# Chemisorption energy as a phase-shift integral

## 1. Premises and conventions

- Metal: orthonormal one-electron states $k$ with energies $\varepsilon_k$, the same for both spins. Adatom: one orbital $a$ with level $\varepsilon_a$, orthogonal to all $k$. Coupling: $V_k=\langle k|H|a\rangle$.
- Adsorption changes nothing else in the one-electron Hamiltonian $H$.
- Temperature is zero. The metal is so large that its levels form a continuum, and its density of states at the Fermi level $E_F$ grows without bound with its size.
- The free atom holds $n_{a0}$ electrons per spin. The total electron number is conserved.
- $\Delta E=E(\text{atom on metal})-E(\text{metal})-E(\text{free atom})$, so $\Delta E<0$ means binding. The symbol $\Delta(\varepsilon)$ alone is a level width.

Electrons are independent until section 5.

## 2. Determinant

Eliminating the metal block of $z-H$ (Schur complement) gives

$$\det(z-H)=\prod_k(z-\varepsilon_k)\,\big[z-\varepsilon_a-\Sigma(z)\big],\qquad \Sigma(z)=\sum_k\frac{|V_k|^2}{z-\varepsilon_k}.$$

The $aa$ element of $(z-H)^{-1}$ is the metal determinant divided by the full one:

$$G_{aa}(z)=\frac{1}{z-\varepsilon_a-\Sigma(z)}.$$

## 3. Added states

Let $E_m$ be the eigenvalues of $H$. Since $\frac{d}{dz}\ln\det(z-H)=\sum_m (z-E_m)^{-1}$, and $-\frac1\pi\,\mathrm{Im}\,(\varepsilon-E_m+i0)^{-1}$ is a Dirac delta at $E_m$, the density of states is

$$\rho(\varepsilon)=-\frac1\pi\,\mathrm{Im}\,\frac{d}{d\varepsilon}\ln\det(\varepsilon+i0-H).$$

Subtracting the bare metal removes the product over $k$. In the continuum limit write $\Sigma(\varepsilon+i0)=\Lambda(\varepsilon)-i\Delta(\varepsilon)$ with $\Delta\ge0$. Then

$$\rho_{\rm add}(\varepsilon)=-\frac1\pi\,\mathrm{Im}\,\frac{d}{d\varepsilon}\ln\big[\varepsilon-\varepsilon_a-\Lambda+i\Delta\big].$$

Define the phase by

$$\varepsilon_a+\Lambda-\varepsilon+i\Delta=r\,e^{i\delta},\qquad r>0,\quad 0\le\delta\le\pi,$$

that is, $\tan\delta=\Delta/(\varepsilon_a+\Lambda-\varepsilon)$ on the branch from 0 to $\pi$. The bracket in the logarithm equals $-re^{-i\delta}=re^{i(\pi-\delta)}$, so its phase is $\pi-\delta$ and

$$\rho_{\rm add}=\frac1\pi\frac{d\delta}{d\varepsilon}.$$

For $\varepsilon\to-\infty$, $\Delta=0$ and $\varepsilon_a+\Lambda-\varepsilon>0$, hence $\delta=0$. Integration gives

$$N_{\rm add}(\varepsilon)=\frac{\delta(\varepsilon)}{\pi}.$$

For $\varepsilon\to+\infty$, $\delta=\pi$: one state has been added, as it must be. Outside the band, $\Delta\to0^+$, and a zero of $\varepsilon_a+\Lambda-\varepsilon$ makes $\delta$ step from 0 to $\pi$. The formula thus includes a split-off level.

## 4. Energy of independent electrons

Filling all states up to $E_F$ changes the level sum, per spin, by

$$\int_{-\infty}^{E_F}\varepsilon\,\rho_{\rm add}\,d\varepsilon
=E_F\frac{\delta(E_F)}{\pi}-\frac1\pi\int_{-\infty}^{E_F}\delta\,d\varepsilon ,$$

by parts; the lower boundary term vanishes because $\delta=0$ there.

These states hold $\delta(E_F)/\pi$ extra electrons, while the atom brought $n_{a0}$. The difference, summed over spins, goes into or comes out of metal levels at the Fermi level. The density of states there grows without bound, so the shift of the Fermi level tends to zero and each transferred electron contributes $E_F$. The share per spin is $E_F[n_{a0}-\delta(E_F)/\pi]$. Adding it and subtracting the free-atom energy $n_{a0}\varepsilon_a$:

$$\boxed{\;\Delta E_{\rm per\ spin}=-\frac1\pi\int_{-\infty}^{E_F}\delta(\varepsilon)\,d\varepsilon-n_{a0}(\varepsilon_a-E_F)\;}$$

The terms with $\delta(E_F)$ have cancelled.

## 5. Hartree–Fock repulsion on the adatom

Add $U\hat n_\uparrow\hat n_\downarrow$ on orbital $a$ and let the free atom hold one electron, so that its energy is $\varepsilon_a$. With spins quantised along one axis, Hartree–Fock replaces

$$U\hat n_\uparrow\hat n_\downarrow\;\to\;U(\hat n_\uparrow n_\downarrow+n_\uparrow\hat n_\downarrow-n_\uparrow n_\downarrow).$$

Each spin then has the level $\tilde\varepsilon_\sigma=\varepsilon_a+Un_{-\sigma}$, which replaces $\varepsilon_a$ in the phase $\delta_\sigma$. The constant $-Un_\uparrow n_\downarrow$ enters once. The subtracted atom keeps its bare energy $\varepsilon_a$:

$$\boxed{\;\Delta E=-\frac1\pi\sum_\sigma\int_{-\infty}^{E_F}\delta_\sigma\,d\varepsilon-(\varepsilon_a-E_F)-Un_\uparrow n_\downarrow\;}$$

**Occupation.** From $G_{aa}$,

$$n_\sigma=\frac1\pi\int_{-\infty}^{E_F}\frac{\Delta\,d\varepsilon}{(\varepsilon-\tilde\varepsilon_\sigma-\Lambda)^2+\Delta^2}.$$

Differentiating the phase gives $\partial\delta_\sigma/\partial\tilde\varepsilon_\sigma=-\Delta/r_\sigma^2$, with $r_\sigma^2$ the denominator above. Hence

$$\frac{\partial}{\partial\tilde\varepsilon_\sigma}\Big(-\frac1\pi\int_{-\infty}^{E_F}\delta_\sigma\,d\varepsilon\Big)=n_\sigma .$$

**Slope.** Shift $\varepsilon_a-E_F$ with the band fixed relative to $E_F$, and let a prime denote the derivative with respect to this shift:

$$\Delta E'=\sum_\sigma n_\sigma(1+Un_{-\sigma}')-1-U(n_\uparrow'n_\downarrow+n_\uparrow n_\downarrow')=n_\uparrow+n_\downarrow-1 .$$

The changes of the self-consistent occupations cancel.

## 6. A band with known $\Lambda$ and $\Delta$

Let the metal be a semi-infinite chain with site energy zero and hopping $t$, of half-width $W=2t$. The adatom couples by $V$ to the end site, so $\Sigma=V^2g$, with $g$ the end-site Green function. Removing the end site leaves the same chain. The formula for $G_{aa}$ therefore gives $g=1/(z-t^2g)$. The root with $\mathrm{Im}\,g\le0$ yields, for $|\varepsilon|\le W$,

$$\Lambda=\frac{2V^2}{W^2}\,\varepsilon,\qquad \Delta=\frac{2V^2}{W^2}\sqrt{W^2-\varepsilon^2}.$$

**Lower limit.** Below the band $\Lambda'<0$, so $\tilde\varepsilon+\Lambda-\varepsilon$ grows as $\varepsilon$ falls. If it is positive at $\varepsilon=-W$, that is, if

$$\tilde\varepsilon>-W+\frac{2V^2}{W},$$

then $\delta=0$ below the band and the integrals start at $-W$.

**Check.** Take $U=0$, $V=t$ and $\varepsilon_a=0$: the adatom is one more chain site, and $\delta=\arccos(-\varepsilon/W)$. Put $E_F=-W\cos\kappa$ and $n_{a0}=\kappa/\pi$, the filling per site. With $\varepsilon=-W\cos\theta$,

$$\Delta E_{\rm per\ spin}=-\frac W\pi\int_0^\kappa\theta\sin\theta\,d\theta-\frac{\kappa}{\pi}W\cos\kappa=-\frac W\pi\sin\kappa .$$

Directly, each added site contributes chain levels $-W\cos\theta$ with density $1/\pi$ in $\theta$, filled up to $\kappa$. Their energy is $-(W/\pi)\sin\kappa$, the same result.

## 7. Illustration: nitrogen on nickel and iron

The nitrogen atom is modelled by one p orbital holding one electron; its other electrons are left out. The metal is the chain band of section 6 with $E_F$ at its centre, taken as the energy zero of the integrals.

Assumed parameters, equal for both metals:

- free-atom level 8 eV below vacuum
- $U=$ 5 eV
- $W=$ 5 eV
- $V=$ 3 eV

The metals differ through the work function $\phi$ alone: 5.02 eV for Ni and 4.36 eV for Fe (polycrystalline, compiled values, Tran 2019). With energies from vacuum, $E_F=-\phi$, so $\varepsilon_a-E_F=\varepsilon_a+\phi$.

Take the spin-symmetric solution $n_\uparrow=n_\downarrow=n$:

1. Solve $\tilde\varepsilon=\varepsilon_a+Un(\tilde\varepsilon)$ with the occupation integral.
2. Confirm the condition for the lower limit; it holds for both metals.
3. Integrate the phase, using $\tan(\delta/2)=\Delta/(r+\tilde\varepsilon+\Lambda-\varepsilon)$ to stay on the branch from 0 to $\pi$.

| Quantity | N on Ni | N on Fe |
|---|---:|---:|
| $\varepsilon_a-E_F$ (eV) | −2.98 | −3.64 |
| $\tilde\varepsilon-E_F$ (eV) | −0.293 | −0.700 |
| $n$ per spin | 0.537 | 0.588 |
| phase integrals, both spins (eV) | −4.35 | −4.81 |
| $-(\varepsilon_a-E_F)$ (eV) | 2.98 | 3.64 |
| $-Un^2$ (eV) | −1.44 | −1.73 |
| $\Delta E$ (eV) | −2.82 | −2.90 |

The model atom binds in both cases, and more strongly with the work function of iron. The slope explains the order: $d\Delta E/d\phi=2n-1$ is positive here, so a larger work function raises $\Delta E$. These energies belong to the model with its assumed parameters.

The work function $\phi$ is varied in the plot of $\Delta E$ for the spin-symmetric solution, with the free-atom level fixed at 8 eV below vacuum, $U=$ 5 eV, $W=$ 5 eV and $V=$ 3 eV. The curve rises through the values for Fe and Ni to a maximum at $\phi=$ 5.5 eV, where $n=1/2$ and the binding is weakest. Beyond it $n<1/2$, and a larger work function strengthens the binding.

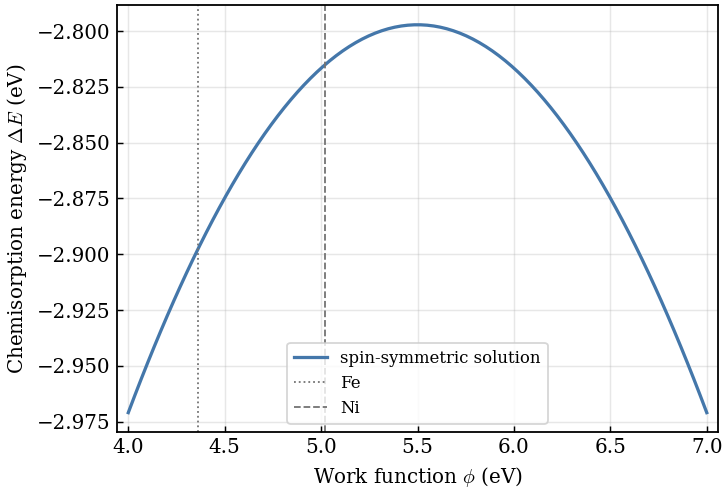

